Steady occupancy of a hole trap under pulsed gate stress: can I just count the on-time?

QUESTION

A pFinFET has a single hole trap in its gate dielectric. I switch the gate between a stress bias and a recovery bias at 1 MHz with duty 0.5. At the stress bias the trap captures a hole with mean waiting time τc. At the recovery bias it gives the hole back with mean waiting time τe.

What occupancy does the trap settle to, how long does it take to get there, and does frequency matter? Could I instead take the result for constant stress and add up the on-time, as Miner's rule would have it?

ANSWER

The trap settles into a periodic state in which filling during the on phase balances emptying during the off phase. When the period is short, its occupancy tends to

pH = 1 / [1 + (1−d)τc/(d τe)],

where d is the duty. It gets there with the time constant

τ = [d/τc + (1−d)/τe]⁻¹.

Neither expression contains the frequency. Counting the on-time gives a different answer, because it leaves out the emission between pulses. The derivation follows.

Premises and conventions

(i) The trap has two states, empty or holding one hole. The occupancy p(t) is the probability that it holds a hole at time t.

(ii) The gate waveform is rectangular with period T. Each period starts with an on phase (stress bias) of length dT, followed by an off phase (recovery bias) of length (1−d)T, with 0 < d < 1. The switching itself takes no time.

(iii) In the on phase an empty trap captures a hole at the constant rate 1/τc, and a filled trap keeps its hole. In the off phase a filled trap emits at the constant rate 1/τe, and an empty trap stays empty. Both times are positive and finite, and they depend neither on T nor on d nor on the earlier history.

(iv) The trap is empty at t = 0, when the first on phase begins.

(v) A filled trap raises the magnitude of the threshold voltage by a fixed step η. The threshold shift averaged over many repeated runs is therefore ηp.

Step 1: one on phase

In a short time dt, the occupancy grows by the probability of finding the trap empty, 1−p, times the capture probability dt/τc:

dp/dt = (1−p)/τc.

The probability of being empty, 1−p, therefore obeys d(1−p)/dt = −(1−p)/τc and decays exponentially. Over the whole on phase it is multiplied by

a = exp(−dT/τc),

so that

1 − p(end of on) = a [1 − p(start of on)].     (1)

Step 2: one off phase

Now only a filled trap can change its state, and dp/dt = −p/τe. Over the whole off phase the occupancy is multiplied by

b = exp(−(1−d)T/τe),

so that

p(end of off) = b p(start of off).     (2)

Both a and b lie between 0 and 1.

Step 3: from one pulse to the next

Let qₙ be the occupancy at the end of the n-th on phase. By (2), the next on phase starts from b qₙ. Putting this into (1) gives

qₙ₊₁ = 1 − a(1 − b qₙ) = 1 − a + ab qₙ.     (3)

The first on phase starts from an empty trap, so q₁ = 1 − a.

Step 4: the periodic state

A periodic state repeats itself after each cycle. Its end-of-stress occupancy pE must satisfy pE = 1 − a + ab pE. Since ab < 1, this has one solution:

pE = (1 − a)/(1 − ab).     (4)

The occupancy at the start of stress is smaller by one off phase:

pS = b pE = b(1 − a)/(1 − ab).     (5)

Because ab < a, the denominator in (4) exceeds the numerator, and pE < 1. The trap is never certain to be filled, however many pulses it has seen.

Step 5: the approach to the periodic state

Subtracting the equation for pE from (3) removes the constant term:

qₙ₊₁ − pE = ab (qₙ − pE).

The distance from the periodic state shrinks by the factor ab in each cycle. The initial distance follows from q₁ = 1 − a = (1 − ab) pE, which gives q₁ − pE = −ab pE. After n−1 further cycles,

qₙ = pE [1 − (ab)ⁿ].     (6)

The exponents in ab add up:

(ab)ⁿ = exp{−nT [d/τc + (1−d)/τe]} = exp(−nT/τ),

with

1/τ = d/τc + (1−d)/τe.     (7)

Here nT is the elapsed time after n full periods. No short-period approximation has been made, so within the premises τ is the same at every frequency. It is the inverse of the time-averaged rate.

The same holds for the whole waveform and not just its value at the end of stress. The difference δ between any solution and the periodic one obeys dδ/dt = −δ/τc in the on phase and dδ/dt = −δ/τe in the off phase. Over one period it is multiplied by ab, wherever in the cycle the period is taken to begin.

Step 6: the high-frequency limit

Write x = dT/τc, y = (1−d)T/τe and s = x + y. Then a = exp(−x), b = exp(−y) and ab = exp(−s). Equation (4) becomes

pE = [1 − exp(−x)]/[1 − exp(−s)].

In (5), multiply numerator and denominator by exp(s):

pS = [exp(x) − 1]/[exp(s) − 1].

Two integrals now show where these values lie. For z > 0,

[1 − exp(−z)]/z = ∫₀¹ exp(−zr) dr,
[exp(z) − 1]/z = ∫₀¹ exp(zr) dr.

The first falls as z grows, because its integrand falls for every r > 0. The second rises for the corresponding reason. Comparing z = x with the larger z = s gives

[1 − exp(−x)]/x > [1 − exp(−s)]/s, hence pE > x/s,
[exp(x) − 1]/x < [exp(s) − 1]/s, hence pS < x/s.

The period cancels from the ratio x/s, which is the quantity called pH above:

pH = x/s = (d/τc)/[d/τc + (1−d)/τe] = 1/[1 + (1−d)τc/(d τe)].     (8)

So, at every frequency,

pS < pH < pE.     (9)

It remains to show that the two outer values close in on pH. The occupancy lost in the off phase is pE − pS = (1−b) pE. Since pE < 1 and 1 − exp(−y) < y, this is less than y. The occupancy gained in the on phase is the same difference, pE − pS = (1−a)(1−pS), which is less than x. Together,

pE − pS < min(x, y).     (10)

Both x and y are proportional to T. As T → 0 at fixed d, τc and τe, the ripple vanishes, and pE and pS both tend to pH. Within each phase p moves monotonically between pS and pE, so the entire periodic waveform tends to pH.

The limit is a balance of averaged rates. Rearranging (8) gives

(d/τc)(1 − pH) = [(1−d)/τe] pH,

or, as odds,

pH/(1 − pH) = d τe/[(1−d) τc].     (11)

At equal on and off times the odds are simply τe/τc.

The opposite limit shows where frequency does enter. As T → ∞, both a and b tend to 0, so pE → 1 and pS → 0. The trap then fills and empties completely in each cycle, and the reading depends on when in the cycle it is taken.

Step 7: what Miner's rule would say

Let failure mean that the average threshold shift reaches a chosen fraction pc of the step η, with 0 < pc < 1. By premise (v), this happens when the occupancy reaches pc.

Under constant stress from an empty trap, p = 1 − exp(−t/τc). The lifetime is therefore

tD = τc ln[1/(1 − pc)].     (12)

Miner's rule assigns to each phase a consumed life fraction equal to its duration divided by the lifetime at that bias, and it places failure where these fractions add up to 1. At constant recovery bias an empty trap stays empty, so the lifetime there is infinite and the off phases consume nothing. The rule then puts failure at an accumulated on-time tD. For short periods this corresponds to a total time

tM = tD/d.     (13)

In terms of occupancy, the rule replaces qₙ by the constant-stress value after an on-time n dT, which is 1 − aⁿ. Written as geometric sums, the two expressions are

true:  qₙ = (1−a)[1 + ab + (ab)² + … + (ab)ⁿ⁻¹],
Miner: 1 − aⁿ = (1−a)[1 + a + a² + … + aⁿ⁻¹].

The first terms agree. Each later term of the true sum is smaller, because b < 1. From the second pulse onward, Miner's rule overestimates the occupancy. After many pulses it predicts 1, whereas the true value is pE.

For a lifetime formula, hold the elapsed time t = nT fixed and let T → 0 in (6):

p(t) = pH [1 − exp(−t/τ)].     (14)

If pc < pH, setting p = pc and solving for t gives the pulsed lifetime

tP = τ ln[pH/(pH − pc)].     (15)

If pc ≥ pH, the occupancy (14) does not reach the criterion at any finite time. By (11), the condition pc < pH is the same as d > dmin, with

dmin = pc τc/[pc τc + (1 − pc) τe].     (16)

Miner's rule contains no such threshold. Equation (13) returns a finite lifetime for every duty above zero.

The two descriptions do share their initial slope. From (7) and (8), pH/τ = d/τc, so (14) begins as d t/τc, and so does the Miner expression 1 − exp(−d t/τc). Expanding both to second order in t gives

Miner − true = d(1−d) t²/(2 τc τe) + higher orders.     (17)

This leading difference is proportional to 1/τe. It is the effect of holes that were captured and then released, which a sum of on-times cannot register.

Numerical illustration

Take your waveform, 1 MHz at duty 0.5, and a model trap with assumed times τc = 2 ms and τe = 6 ms. The numbers below describe this model trap.

Each on phase and each off phase lasts 500 ns. The exponents are

x = 2.50 × 10⁻⁴,
y = 8.33 × 10⁻⁵.

The periodic state follows from (4), (5) and (8):

end of stress:          pE = 0.750031
start of stress:        pS = 0.749969
high-frequency limit:   pH = 0.750000

The limit lies between the two extremes, as (9) requires. The ripple pE − pS is 6.25 × 10⁻⁵, which is below the smaller exponent y, as (10) requires.

The time constant from (7) is τ = 3.00 ms, or 3000 periods. A single cycle changes the occupancy very little, and the steady value builds up over thousands of them.

Now compare lifetimes for an assumed criterion pc = 0.5:

constant stress, (12):   tD = 1.39 ms
Miner's rule, (13):      tM = 2.77 ms
pulsed stress, (15):     tP = 3.30 ms

Miner's rule predicts failure too early, because it keeps every captured hole.

With a stricter demand on the trap, an assumed criterion pc = 0.8, the disagreement becomes one of kind. Miner's rule gives a lifetime of 6.44 ms. The end-of-stress occupancy, however, climbs towards pE = 0.750 from below and never reaches the criterion. By (16), in the high-frequency limit the duty would have to exceed 0.571 for this criterion to be reached at all.

The two occupancy curves leave zero with the same slope, but the one for pulsed stress levels off below the stricter criterion pc = 0.8, which the Miner curve crosses. They show (14) and the Miner expression 1 − exp(−d t/τc) against elapsed time in the short-period limit, with duty 0.5, τc = 2 ms and τe = 6 ms held fixed. At the first criterion, pc = 0.5, both curves cross the line, the Miner curve earlier.

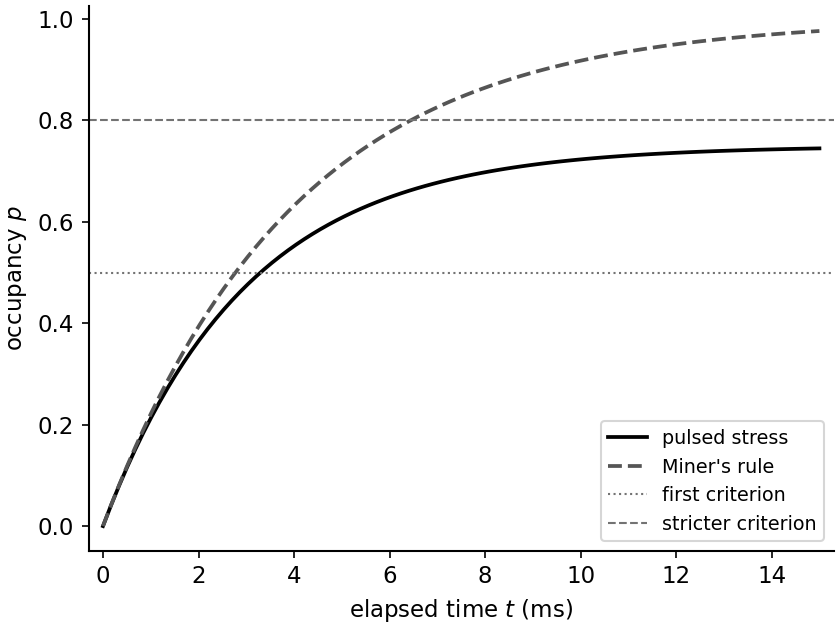

So for this trap at 1 MHz and duty 0.5, the steady occupancy is 0.750, approached with a time constant of 3.00 ms.